# When the slow-drive formula for a pumped current holds

A chain with two sites per cell has hoppings of 1 eV ± $\delta\cos\varphi$ and site energies ±(1 eV)$\sin\varphi$. Advancing the phase $\varphi$ at rate $\omega$ pumps electrons along it. In this model of independent electrons, each crystal momentum $k$ is a two-level system, a spin in a field of direction $\mathbf n$, and $\mathbf n'=\partial_\varphi\mathbf n$ measures how fast that field turns. The slow-drive formula keeps only the current of first order in $\omega$. Here it is tested against the full equation of motion at $k=\pi$, where the gap shrinks to $4\delta$ as $\varphi$ passes 0.

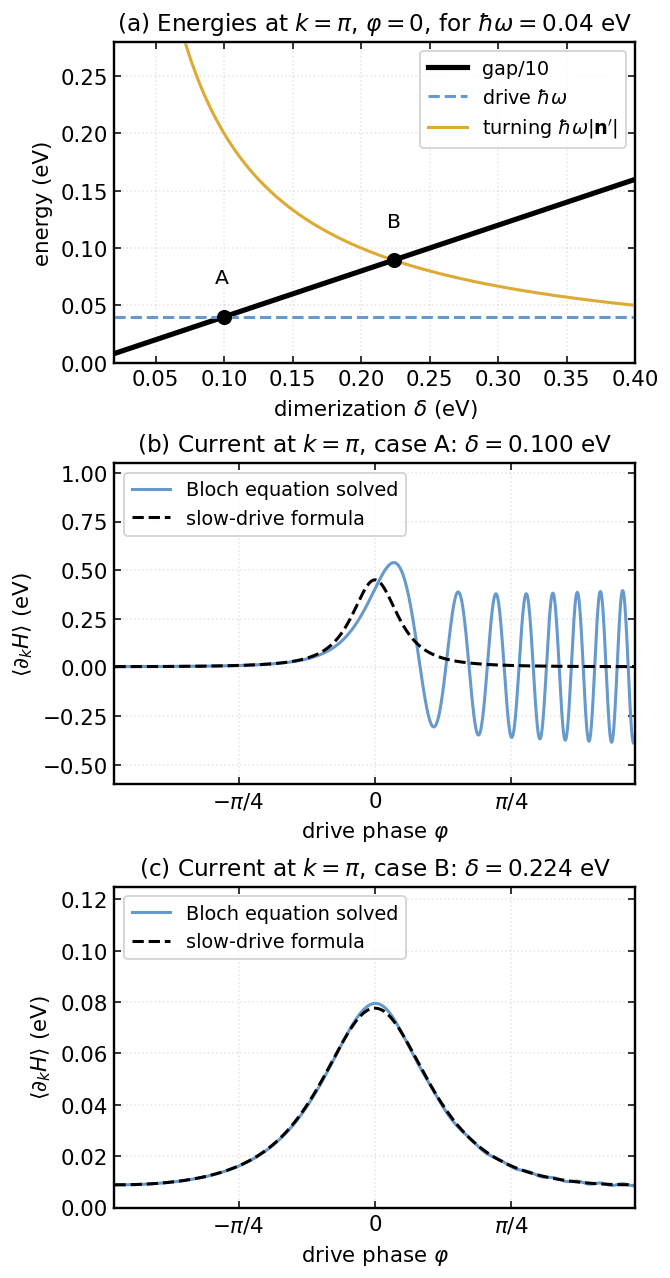

1. **At A, the gap is ten drive quanta.** The black line, a tenth of the gap, meets the dashed one there. By that measure alone, the drive is slow.

2. **Directly above A, the yellow curve is far higher.** Divide its height by the full gap, 0.40 eV, and you get about one half. The field turns quickly because its in-plane part, $2\delta$, is small while the site energies change sign. This ratio, $\hbar\omega|\mathbf n'|/\text{gap}$, is the expansion parameter of the formula.

3. **In panel (b), the two curves agree early on and part before $\varphi=0$.** The solution starts at $\varphi=-\pi/2$ on the slow-drive state, so the mismatch arises in the passage. The solid peak comes late: the spin lags behind its field.

4. **The current then rings.** Measure the spacing of the two crests on either side of $\pi/4$, in radians, and divide $2\pi\hbar\omega$ by it. The result is about 1.4 to 1.5 eV, matching the gap at that phase, $2\sqrt{0.52}\approx1.44$ eV. The ringing is therefore a beat between the two bands, and it quickens as the gap reopens.

5. **At B, yellow meets black.** The turning energy is now a tenth of the gap. Since yellow falls as $1/\delta$ while black rises as $\delta$, their ratio falls as $1/\delta^2$: a little more than doubling $\delta$ has cut it fivefold.

6. **In panel (c), look at the summit.** The curves differ there by only about 2%. At $k=\pi$ the second-order change of the spin has no component that carries current, so the relative correction at the summit begins with the square of the ratio.

7. **The dashed summits carry their own warning.** Divide each by the weaker hopping, 1 eV − $\delta$, and the ratio from panel (a) returns. The formula's own peak thus tells you whether to trust it.

**Range.** For an error of about 2% or less at the summit, ask for a ratio of at most 0.1:

$$\frac{\hbar\omega\,(1\ \mathrm{eV})}{8\delta^2}\le0.1 .$$

In panel (a), that means B and everything to its right. A drive four times faster needs twice the $\delta$ to keep the same ratio.